\section{Self-compensation by a native acceptor}

A crystal doped with donors can lower its free energy by forming native acceptors that take up the donated electrons. This appendix derives the resulting electron density $n$ as a function of the donor density $N_D$, and the ceiling that the acceptor places on the Fermi level. The native defect is written as a zinc vacancy in Al-doped ZnTe. The algebra holds for any native acceptor that meets the same premises.

\subsection{Premises and conventions}

Energies are measured from the valence-band edge, so the conduction-band edge lies at $E_g$ and the Fermi level at $E_F$. The symbol $k$ is the Boltzmann constant. The following premises are used.

\begin{enumerate}
\item The crystal is in equilibrium at temperature $T$ with a reservoir of zinc atoms at chemical potential $\mu_{\mathrm{Zn}}$. Both quantities stay fixed while $N_D$ is varied.
\item Each Al atom sits on a zinc site and gives up one electron. The density $N_D$ of these ionized donors is prescribed.
\item A vacancy can hold $j=0,1,\dots,z$ extra electrons, which gives the charge states $V^{j-}$. The state $V^{z-}$, with $z\ge 1$, carries nearly all of the vacancy charge.
\item Vacancies are dilute. They interact neither with one another nor with the donors, except through the common Fermi level.
\item The electrons are nondegenerate, with effective density of states $N_C$:
\begin{equation}
n=N_C\,e^{-(E_g-E_F)/kT}.
\label{eq:n}
\end{equation}
\item Holes and all other charged defects are left out of the charge balance.
\end{enumerate}

All densities refer to the temperature $T$ at which the vacancies equilibrate.

\subsection{Formation energy and charge-transition levels}

Let $\Delta_j$ be the free energy of a crystal with one vacancy holding $j$ extra electrons, minus that of the perfect crystal. It includes vibrations but excludes the choice of site and the electronic degeneracy. Forming the vacancy hands one zinc atom to the reservoir, which adds $\mu_{\mathrm{Zn}}$. It also takes $j$ electrons from the electron reservoir, which subtracts $jE_F$. The formation energy is therefore
\begin{equation}
G_j(E_F)=\Delta_j+\mu_{\mathrm{Zn}}-jE_F=G_j(0)-jE_F .
\label{eq:G}
\end{equation}
For the neutral vacancy it does not depend on $E_F$ and is written $G_0$.

The transition level $\varepsilon_i$ is defined as the Fermi level at which $G_{i-1}$ and $G_i$ are equal. Equation (\ref{eq:G}) then gives
\begin{equation}
\varepsilon_i=G_i(0)-G_{i-1}(0).
\end{equation}
Summing from $i=1$ to $z$ makes the intermediate terms cancel, so that
\begin{equation}
G_z(0)=G_0+\sum_{i=1}^{z}\varepsilon_i ,
\qquad
G_z(E_F)=G_0-\sum_{i=1}^{z}(E_F-\varepsilon_i).
\label{eq:levels}
\end{equation}
The second form is an energy account. Creating the neutral vacancy costs $G_0$, and each electron that passes from the Fermi level to the level $\varepsilon_i$ returns $E_F-\varepsilon_i$. Because the levels are defined through total free energies, they contain the lattice relaxation and the repulsion between the captured electrons.

\subsection{Vacancy density and the constant $K$}

Consider one zinc site in contact with both reservoirs. Give the occupied site the statistical weight 1. A vacancy in charge state $j$ then has weight $g_j e^{-G_j/kT}$, where $g_j$ is its electronic degeneracy. With $N_s$ sites per volume, the density of state $j$ is
\begin{equation}
c_j=N_s\,
\frac{g_j e^{-G_j(E_F)/kT}}{1+\sum_{l=0}^{z}g_l e^{-G_l(E_F)/kT}} .
\label{eq:site}
\end{equation}
Diluteness means that the sum in the denominator is small compared with 1. To leading order,
\begin{equation}
c_z=g_zN_s\,e^{-[G_z(0)-zE_F]/kT}.
\label{eq:c}
\end{equation}
Equation (\ref{eq:n}) is now solved for the Fermi level,
\begin{equation}
E_F=E_g+kT\ln\frac{n}{N_C},
\label{eq:EF}
\end{equation}
so that $e^{zE_F/kT}=(n/N_C)^z e^{zE_g/kT}$. Insertion into (\ref{eq:c}) yields the mass-action law
\begin{equation}
c_z=K n^z,\qquad
K=\frac{g_zN_s}{N_C^{\,z}}\,
\exp\!\left[-\frac{G_z(0)-zE_g}{kT}\right].
\label{eq:K}
\end{equation}
The constant $K$ has the dimension of a density to the power $1-z$. It depends on $T$ and $\mu_{\mathrm{Zn}}$, but not on $N_D$.

The premise about the dominant charge state can be checked from (\ref{eq:site}). The denominators cancel in a ratio, and (\ref{eq:levels}) gives
\begin{equation}
\frac{c_j}{c_z}=\frac{g_j}{g_z}
\exp\!\left[-\frac{1}{kT}\sum_{i=j+1}^{z}(E_F-\varepsilon_i)\right].
\label{eq:ratio}
\end{equation}
The lower charge states are thus suppressed exponentially when the Fermi level lies several $kT$ above all the transition levels.

\subsection{Charge neutrality}

Each vacancy carries $z$ negative charges, and each donor one positive charge. Neutrality requires
\begin{equation}
n+zKn^z=N_D .
\label{eq:neutral}
\end{equation}
The left side vanishes at $n=0$, increases strictly with $n$ and has no upper bound. Hence there is one positive solution for every $N_D>0$.

\paragraph{Singly charged acceptor.}
For $z=1$ the equation is linear:
\begin{equation}
n=\frac{N_D}{1+K}.
\label{eq:z1}
\end{equation}
The electron density stays proportional to the donor density. The compensated fraction $K/(1+K)$ does not depend on doping.

\paragraph{Multiply charged acceptor.}
For $z\ge2$ the equation has an intrinsic density scale. Define
\begin{equation}
n_*=(zK)^{-1/(z-1)},\qquad x=\frac{n}{n_*},\qquad d=\frac{N_D}{n_*}.
\end{equation}
Since $zKn_*^{\,z-1}=1$, division of (\ref{eq:neutral}) by $n_*$ gives
\begin{equation}
x+x^z=d .
\label{eq:scaled}
\end{equation}
At $x=1$ the two terms are equal. Half of the donors are then compensated, and this happens at $N_D=2n_*$. For $d\to0$ the solution obeys $x/d\to1$, so nearly every donor supplies a free electron.

The heavily doped limit follows from two bounds. Equation (\ref{eq:scaled}) implies $x^z<d$, hence $x<d^{1/z}$. Putting this bound into $x^z=d-x$ gives, for $d>1$,
\begin{equation}
\left[1-d^{-(z-1)/z}\right]^{1/z}<\frac{x}{d^{1/z}}<1 .
\label{eq:bounds}
\end{equation}
The left member tends to 1 as $d\to\infty$, so the ratio in the middle does too. In the original variables the limiting form is
\begin{equation}
n\simeq n_{\infty},\qquad
n_{\infty}=\left(\frac{N_D}{zK}\right)^{1/z},
\qquad N_D\gg n_* .
\label{eq:power}
\end{equation}
This is the self-compensation power law. By (\ref{eq:bounds}), $n_{\infty}$ is also an upper bound on $n$ at every doping level.

The leading correction follows from the substitution $x=d^{1/z}y$. It turns (\ref{eq:scaled}) into
\begin{equation}
y^z+ay=1,\qquad a=d^{-(z-1)/z}=\frac{n_{\infty}}{N_D}.
\end{equation}
At $a=0$ the positive root is $y=1$. Differentiation with respect to $a$ gives $(zy^{z-1}+a)y'+y=0$, so $y'(0)=-1/z$. Therefore
\begin{equation}
n=n_{\infty}\left[1-\frac{n_{\infty}}{zN_D}
+O\!\left(\frac{n_{\infty}^2}{N_D^2}\right)\right].
\label{eq:corr}
\end{equation}

\subsection{Local exponent and compensated fraction}

The passage between the two limits can be followed through the compensated fraction
\begin{equation}
\theta=\frac{zc_z}{N_D}=\frac{zKn^z}{n+zKn^z},\qquad 0<\theta<1 .
\label{eq:theta}
\end{equation}
Differentiating (\ref{eq:neutral}) with respect to $\ln n$ gives
\begin{equation}
\frac{dN_D}{d\ln n}=n+z^2Kn^z=N_D\left[(1-\theta)+z\theta\right].
\end{equation}
The last step uses $n=(1-\theta)N_D$ and $zKn^z=\theta N_D$. Division by $N_D$ and inversion yield
\begin{equation}
s\equiv\frac{d\ln n}{d\ln N_D}=\frac{1}{1+(z-1)\theta}.
\label{eq:s}
\end{equation}
For $z=1$ this gives $s=1$, in agreement with (\ref{eq:z1}). For $z\ge2$ the exponent falls from 1 at weak compensation to $1/z$ at strong compensation.

\subsection{The Fermi-level ceiling}

The formation energy of $V^{z-}$ vanishes at
\begin{equation}
E_{\mathrm{pin}}=\frac{G_z(0)}{z}
=\frac{1}{z}\left(G_0+\sum_{i=1}^{z}\varepsilon_i\right),
\label{eq:pin}
\end{equation}
and (\ref{eq:G}) becomes $G_z(E_F)=z(E_{\mathrm{pin}}-E_F)$. With this form and (\ref{eq:c}), the definition $zc_z=\theta N_D$ reads
\begin{equation}
\theta N_D=zg_zN_s\,e^{-z(E_{\mathrm{pin}}-E_F)/kT}.
\end{equation}
Taking the logarithm gives the position of the Fermi level,
\begin{equation}
E_F=E_{\mathrm{pin}}-\frac{kT}{z}\ln\frac{zg_zN_s}{\theta N_D}.
\label{eq:EFpin}
\end{equation}
Because $\theta<1$, it follows that
\begin{equation}
E_F<E_{\mathrm{pin}}-\frac{kT}{z}\ln\frac{zg_zN_s}{N_D}.
\label{eq:ceiling}
\end{equation}
As long as $N_D\le zg_zN_s$, the Fermi level therefore remains below $E_{\mathrm{pin}}$. To reach $E_{\mathrm{pin}}$ in this model, the donors would have to supply enough charge for a vacancy density $g_zN_s$, which contradicts the premise of dilute vacancies.

The ceiling in (\ref{eq:ceiling}) still moves with doping. From (\ref{eq:EF}) and (\ref{eq:s}),
\begin{equation}
\frac{dE_F}{d\ln N_D}=\frac{kT}{1+(z-1)\theta}.
\label{eq:slope}
\end{equation}
For $z\ge2$, a rise of the donor density by a factor $r>1$ thus lifts the Fermi level by an amount $\delta E_F$ with
\begin{equation}
\frac{kT}{z}\ln r<\delta E_F<kT\ln r .
\label{eq:rise}
\end{equation}
Pinning in this sense is a logarithmic approach to $E_{\mathrm{pin}}$ from below, with a slope reduced by up to the factor $z$.

The ceiling and the power law are two forms of one statement. Substituting $K$ from (\ref{eq:K}) into (\ref{eq:power}) gives
\begin{equation}
n_{\infty}=N_C\,e^{-(E_g-E_{\mathrm{pin}})/kT}
\left(\frac{N_D}{zg_zN_s}\right)^{1/z},
\label{eq:same}
\end{equation}
which is the electron density belonging to the right side of (\ref{eq:ceiling}).

\subsection{Energy break-even and onset of compensation}

By (\ref{eq:levels}), the condition $G_z(E_F)=0$ is equivalent to
\begin{equation}
\sum_{i=1}^{z}(E_F-\varepsilon_i)=G_0 .
\end{equation}
At $E_{\mathrm{pin}}$ the $z$ electrons that drop to the defect levels repay the formation energy of the neutral vacancy in full.

Compensation sets in below this break-even point. The many possible sites contribute configurational entropy, which favours some vacancies even at positive formation energy. Equation (\ref{eq:EFpin}) gives the formation energy at a compensated fraction $\theta$ as
\begin{equation}
G_z(E_F)=kT\ln\frac{zg_zN_s}{\theta N_D}.
\label{eq:onset}
\end{equation}
At half compensation it equals $kT\ln(2zg_zN_s/N_D)$, which is positive for $N_D<2zg_zN_s$.

The reservoir offers a handle on the limit. If $\mu_{\mathrm{Zn}}$ is raised by $\delta\mu$ at fixed $T$, then $G_0$ rises by $\delta\mu$ and the transition levels stay in place. Hence $E_{\mathrm{pin}}$ rises by $\delta\mu/z$, $K$ is multiplied by $e^{-\delta\mu/kT}$, and $n_{\infty}$ is multiplied by $e^{\delta\mu/zkT}$.

\subsection{Illustration: a model of Al-doped ZnTe}

The model has doubly charged zinc vacancies, $z=2$, at 800 K. Its material parameters are assumed, so the results belong to the model and are not measured properties of ZnTe. The assumed values are a gap $E_g$ of 2.0 eV, a conduction-band density of states $N_C$ of 5 × 10¹⁸ cm$^{-3}$, a zinc-site density $N_s$ of 2 × 10²² cm$^{-3}$ and a degeneracy $g_2$ of 1. For the chosen zinc reservoir, the assumed neutral formation energy $G_0$ is 3.3 eV. The assumed transition levels $\varepsilon_1$ and $\varepsilon_2$ lie at 0.2 eV and 0.4 eV.

Equation (\ref{eq:levels}) gives $G_2(0)$ as 3.90 eV, and (\ref{eq:pin}) places $E_{\mathrm{pin}}$ at 1.95 eV, below the conduction-band edge. From (\ref{eq:K}), $K$ is 3.41 × 10⁻¹⁵ cm$^3$. The density scale $n_*=1/(zK)$ is 1.47 × 10¹⁴ cm$^{-3}$.

For $z=2$ the positive root of (\ref{eq:scaled}) can be written in closed form:
\begin{equation}
n=\frac{2N_D}{1+\sqrt{1+4N_D/n_*}} .
\label{eq:quad}
\end{equation}
The results for two donor densities are as follows.

\begin{center}
\begin{tabular}{lll}
\hline
Donor density $N_D$ (cm$^{-3}$) & 10¹⁸ & 10¹⁹ \\
\hline
Electron density $n$ (cm$^{-3}$) & 1.20 × 10¹⁶ & 3.82 × 10¹⁶ \\
Power law $n_{\infty}$ (cm$^{-3}$) & 1.21 × 10¹⁶ & 3.83 × 10¹⁶ \\
Vacancy density $c_2$ (cm$^{-3}$) & 4.94 × 10¹⁷ & 4.98 × 10¹⁸ \\
Compensated fraction $\theta$ & 0.9880 & 0.9962 \\
Fermi level $E_F$ (eV) & 1.584 & 1.664 \\
Formation energy $G_2(E_F)$ (eV) & 0.731 & 0.572 \\
\hline
\end{tabular}
\end{center}

A tenfold increase in donors multiplies the electron density by 3.18, close to the factor 3.16 of the square-root law. The Fermi level rises 
by 79.7 meV. The bounds in (\ref{eq:rise}) are 79.4 meV and 159 meV. In both columns the formation energy is still positive and $E_F$ lies below $E_{\mathrm{pin}}$.

The full solution (\ref{eq:quad}) is compared with its two limits, the uncompensated line $n=N_D$ and the power law $n_{\infty}$, as the donor density varies at 800 K and a fixed zinc reservoir, with holes left out. At $N_D=2n_*$, which is 2.93 × 10¹⁴ cm$^{-3}$, the electron density has fallen to half the donor density. With further doping it approaches $n_{\infty}$ from below.

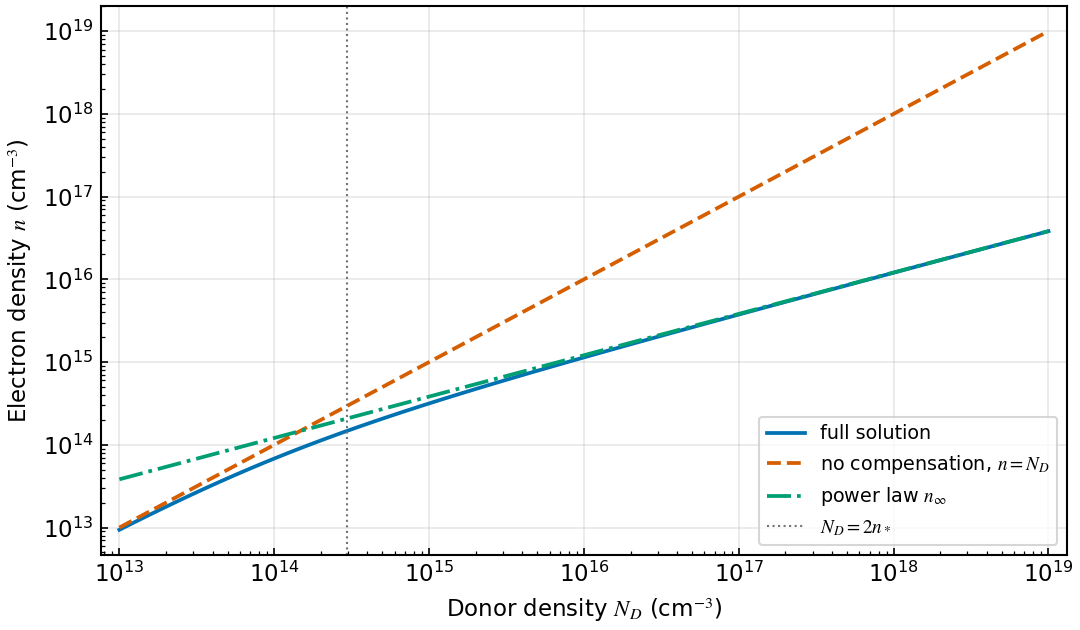

The premises can be tested within the same model. The ratio $n/N_C$ is 0.0024 and 0.0076 in the two columns. It bounds the relative excess of the Boltzmann weight over the Fermi occupation for every conduction-band state. The vacant fraction of zinc sites, $c_2/N_s$, is 2.5 × 10⁻⁵ and 2.5 × 10⁻⁴. A fuller charge balance keeps the denominator of (\ref{eq:site}), the charge states $V^0$ and $V^-$ with assumed degeneracies 15 and 6, and holes with an assumed valence-band density of states of 10¹⁹ cm$^{-3}$. Its numerical solution changes $n$ by less than one part in a thousand at both donor densities.